## Optimum exposure for the latent-image gradient

A laser of wavelength 405 nm writes a pattern directly, without a mask, into a positive resist whose photoactive compound is a diazonaphthoquinone (DNQ). The latent image is the field $m(x)$, the fraction of the compound still unconverted at lateral position $x$ when the exposure ends. Before exposure $m=1$.

The local dose $E(x)$ is the time integral of the intensity $I(x,t)$ inside the film at the depth considered, in energy per area. The exposure rate constant $C$ has the inverse unit, so the reduced dose

$$u = CE$$

is a pure number. The dose setting $D$ of the writer multiplies a fixed pattern $a(x)>0$:

$$E(x) = D\,a(x).$$

The image log-slope is defined with its sign and with the natural logarithm:

$$S(x) = \frac{d\ln E}{dx} = \frac{1}{a}\frac{da}{dx}.$$

The factor $D$ has cancelled. Turning the dose up or down therefore changes $u$ at a chosen point and leaves $S$ there unchanged. The question is which dose makes $|dm/dx|$ largest at a chosen point $x_0$ with $S(x_0)\neq 0$.

**Result.** For first-order exposure, $m=e^{-CE}$ and

$$\frac{dm}{dx} = m\ln m\;\frac{d\ln E}{dx}.$$

At fixed log-slope the magnitude has a single maximum, at

$$CE = 1,\qquad m=\frac1e,\qquad \left|\frac{dm}{dx}\right|_{\max} = \frac{|S|}{e}.$$

### First derivation: rate equation and concavity

First-order exposure means that the compound is converted at a rate proportional to the local intensity and to the amount left:

$$\frac{\partial m}{\partial t} = -C\,I(x,t)\,m .$$

Divide by $m$ and integrate over the exposure, starting from $m=1$:

$$\ln m = -C\int I(x,t)\,dt = -CE(x).$$

Differentiate this relation with respect to $x$:

$$\frac1m\frac{dm}{dx} = -C\frac{dE}{dx} = -CE\,\frac{d\ln E}{dx}.$$

Since $-CE=\ln m$, multiplication by $m$ gives

$$\frac{dm}{dx} = m\ln m\;S .$$

For $0<m<1$ the logarithm is negative, so $m$ falls in the direction in which the dose rises. The magnitude is

$$\left|\frac{dm}{dx}\right| = h(m)\,|S|,\qquad h(m) = -m\ln m .$$

At the chosen point $|S|$ is a constant, and the dose acts through $h$ alone. As $D$ runs from zero to infinity, $m$ runs once through the interval from 1 down to 0. It remains to maximise $h$ on that interval. Its first two derivatives are

$$h'(m) = -\ln m - 1,\qquad h''(m) = -\frac1m < 0 .$$

The function is strictly concave, so its one stationary point is its global maximum. The condition $h'=0$ gives $\ln m=-1$, hence $m=1/e$ and $CE=1$. The height is $h(1/e)=1/e$, which proves the result. The dose setting that reaches it is $D=1/[C\,a(x_0)]$.

The same product can be read in terms of dose. Because $|dm/dx| = C\,|dE/dx|\,m$, a higher setting raises the dose slope in proportion to $D$ and lowers the remaining compound exponentially. At $CE=1$ the relative gain of the first factor equals the relative loss of the second.

### Second derivation: counting conversion events

This route starts from single molecules and takes no spatial derivative of the exponential.

**The count.** Let each molecule be subject to random events. In a small increment of dose $dE$ an event occurs with probability $C\,dE$, independently of all earlier events. The first event converts the molecule. Later events are counted at the same rate but change nothing. Let $P_n(u)$ be the probability that a molecule has received exactly $n$ events by reduced dose $u$. In the increment $du=C\,dE$ the class $n$ gains from class $n-1$ and loses to class $n+1$:

$$\frac{dP_0}{du} = -P_0,\qquad \frac{dP_n}{du} = P_{n-1}-P_n\quad(n\ge1).$$

With $P_0(0)=1$ the first equation gives $P_0=e^{-u}$. For $n=1$, multiplication by $e^{u}$ gives $d(e^{u}P_1)/du = e^{u}P_0 = 1$, so

$$P_1 = u\,e^{-u}.$$

Repeating the step gives the Poisson distribution $P_n=u^n e^{-u}/n!$. The unconverted fraction is the probability of no event, $m=P_0$.

**Two neighbouring points.** Let $S>0$ at $x$; the case $S<0$ follows by reversing the $x$ axis. A point at the small distance $\delta$ on the darker side receives the dose

$$E(x-\delta) = (1-\varepsilon)\,E(x),\qquad 0<\varepsilon<1 .$$

The event statistics at the darker point can be produced from those at $x$. Delete each event at $x$ independently with probability $\varepsilon$. The event probability per increment becomes $(1-\varepsilon)C\,dE$, and independence is preserved. The surviving events thus have the Poisson distribution with mean $(1-\varepsilon)u$, which is the distribution at $x-\delta$.

A molecule counts as converted at $x$ but unconverted at $x-\delta$ when it had at least one event and all its events were deleted. Therefore

$$m(x-\delta)-m(x) = \sum_{n=1}^{\infty}P_n(u)\,\varepsilon^n .$$

The terms with $n\ge2$ are positive, and their sum is at most $\varepsilon^2\sum_n P_n=\varepsilon^2$. Hence

$$\varepsilon P_1(u)\;\le\; m(x-\delta)-m(x)\;\le\;\varepsilon P_1(u)+\varepsilon^2 .$$

**The gradient.** Divide by $\delta$ and let $\delta\to0$. From the definition of $\varepsilon$,

$$\frac{\varepsilon}{\delta} = \frac{E(x)-E(x-\delta)}{\delta\,E(x)}\;\longrightarrow\; S ,$$

while $\varepsilon^2/\delta\to0$. The bounds close on

$$-\frac{dm}{dx} = P_1(u)\,S .$$

The brighter neighbour gives the same limit. There the deletion starts from the events at $x+\delta$, and $P_1$ is continuous in the dose. The latent-image gradient is thus the log-slope times the probability of *exactly one* event. Molecules with no event are unconverted at both points. Those with two or more events contribute to the difference at second order in $\varepsilon$.

**The maximum.** The balance equation for the one-event class now locates the optimum:

$$\frac{dP_1}{du} = P_0-P_1 = (1-u)\,P_0 .$$

The class grows while $u<1$ and shrinks when $u>1$. Its single maximum is at $u=1$, where gain and loss balance and $P_1=P_0=1/e$. Since $m=P_0$, this gives again $CE=1$, $m=1/e$ and $|dm/dx|_{\max}=|S|/e$. Substituting $u=-\ln m$ in $P_1=u\,e^{-u}$ recovers the form $-m\ln m$ of the first derivation.

The balance $dP_1/du=P_0-P_1$ places the maximum of $P_1$ where the two probabilities are equal, and the figure shows both against the reduced dose $u$. The curve of $P_1$, which is the gradient magnitude at fixed log-slope in units of $|S|$, rises while it lies below $P_0$, peaks at the crossing at $u=1$ and falls more gradually beyond it.

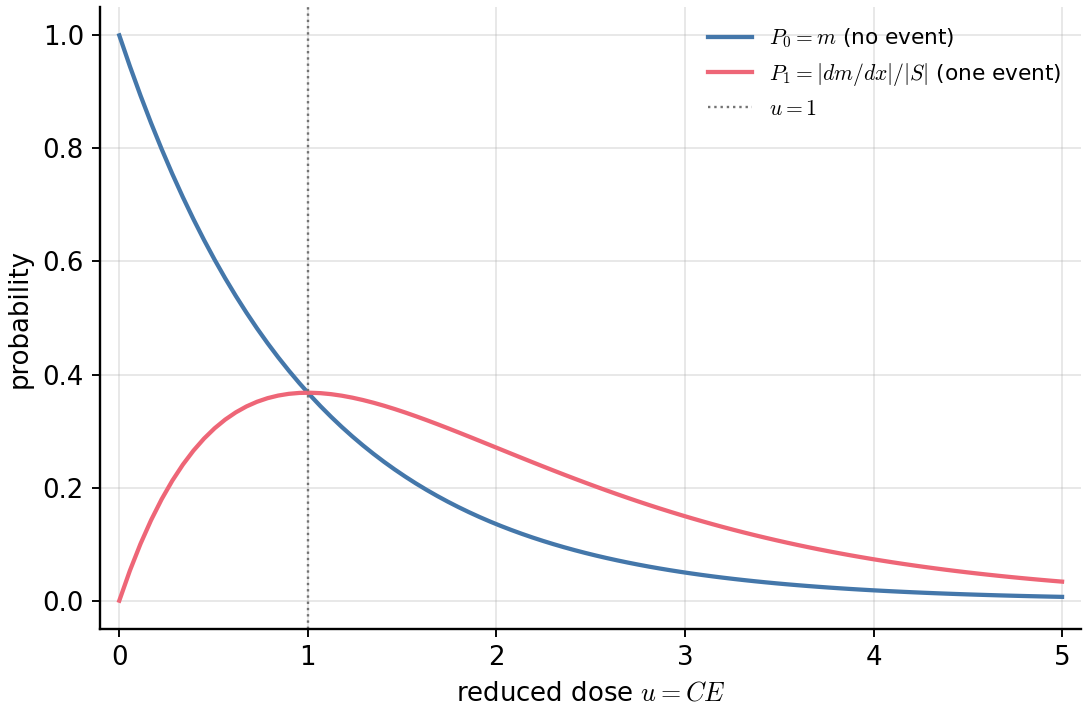

### What each route assumes

Both routes share these premises:

- $C$ is a constant, the same for all molecules and independent of intensity and of $m$.
- The dose pattern is differentiable and positive at the chosen point, with $S\ne0$.
- The local dose is proportional to the setting $D$.
- The compound does not move between exposure and the evaluation of $m$.

The first route also assumes a smooth concentration field that obeys a deterministic rate equation. It needs no statement about the statistics of single conversions.

The second route assumes that events on a molecule are independent from one dose increment to the next, and it identifies $m$ with a probability, that is, with an average over many molecules. In return it gives the difference in $m$ between two points of finite dose ratio as a series with positive terms.

The third shared premise fixes the place of the optimum. Suppose instead that $|S|$ at $x_0$ varies with $D$, while $m=e^{-u}$ still holds and $u$ still increases with $D$. The logarithm of the gradient magnitude is $\ln u-u+\ln|S|$, and it is stationary when

$$\frac{u-1}{u}\,\frac{du}{dD} = \frac{d\ln|S|}{dD}.$$

A log-slope that grows with dose at the stationary point puts that point at $u>1$; one that falls with dose puts it at $u<1$.

### A directly written edge

Consider a model writer with a paraxial Gaussian beam at 405 nm and an assumed far-field half-angle $\theta=$ 0.3 rad, measured to the $1/e^2$ intensity. The waist radius, also to $1/e^2$ intensity, is $w=\lambda/(\pi\theta)$, which is 430 nm. The film lies at the waist and is taken as thin enough for the lateral profile to be the same at all depths. The beam fills the half-plane $x>0$ with uniformly and densely spaced spots, whose doses add. With $D$ the local dose far inside the written area, the sum over spots is

$$E(x) = D\int_0^\infty \sqrt{\frac2\pi}\,\frac1w\,e^{-2(x-x')^2/w^2}\,dx' = \frac D2\left[1+\operatorname{erf}\!\left(\frac{\sqrt2\,x}{w}\right)\right].$$

At the nominal edge $x=0$ the dose is $D/2$ and its slope is $D\sqrt{2/\pi}/w$, so

$$S(0) = \frac{2}{w}\sqrt{\frac2\pi},$$

or 0.00371 nm$^{-1}$. For an assumed rate constant $C=$ 0.02 cm²/mJ, the optimum edge dose $1/C$ is 50 mJ/cm². The interior dose must be twice that, 100 mJ/cm². These are doses inside the film; the incident dose follows on division by the constant coupling factor of the film stack.

The table compares three settings at the same edge point.

| $CE$ at the edge | $m$ at the edge | $\lvert dm/dx\rvert$ (nm$^{-1}$) | Relative to maximum |
|---|---|---|---|
| 1/2 | 0.607 | 0.00113 | 0.824 |
| 1 | 0.368 | 0.00137 | 1 |
| 2 | 0.135 | 0.00101 | 0.736 |

Halving the optimum dose costs less gradient than doubling it. For a relative dose error $\delta_D$, so that $u=1+\delta_D$, the last column is

$$(1+\delta_D)\,e^{-\delta_D} = 1-\frac{\delta_D^2}{2}+O(\delta_D^3).$$

The linear term is absent because the optimum is a stationary point. An overdose of 10 % lowers the gradient by 0.468 %.

The optimum concerns a fixed point and a variable dose. Searching along $x$ at a fixed dose is a different problem, since $S$ then changes too. With the setting $D=2/C$ and $s=x/w$, the reduced dose is $u(s)=1+\operatorname{erf}(\sqrt2\,s)$, and its derivatives obey $u''=-4s\,u'$. The gradient magnitude $u'e^{-u}/w$ is stationary in $s$ when $u''=u'^2$, that is, when

$$-4s = 2\sqrt{\frac2\pi}\,e^{-2s^2}.$$

The right side is positive, so $s<0$. For negative $s$ the left side falls and the right side rises with $s$, so there is one solution, and it is a maximum. It lies 139 nm outside the written area, where $CE=$ 0.518 and $|dm/dx|$ is 0.00180 nm$^{-1}$. This exceeds the value at the nominal edge because the log-slope is larger there. At that outer point, too, a dose setting that brings $CE$ to 1 would raise the gradient further, to $1/e$ times the local log-slope.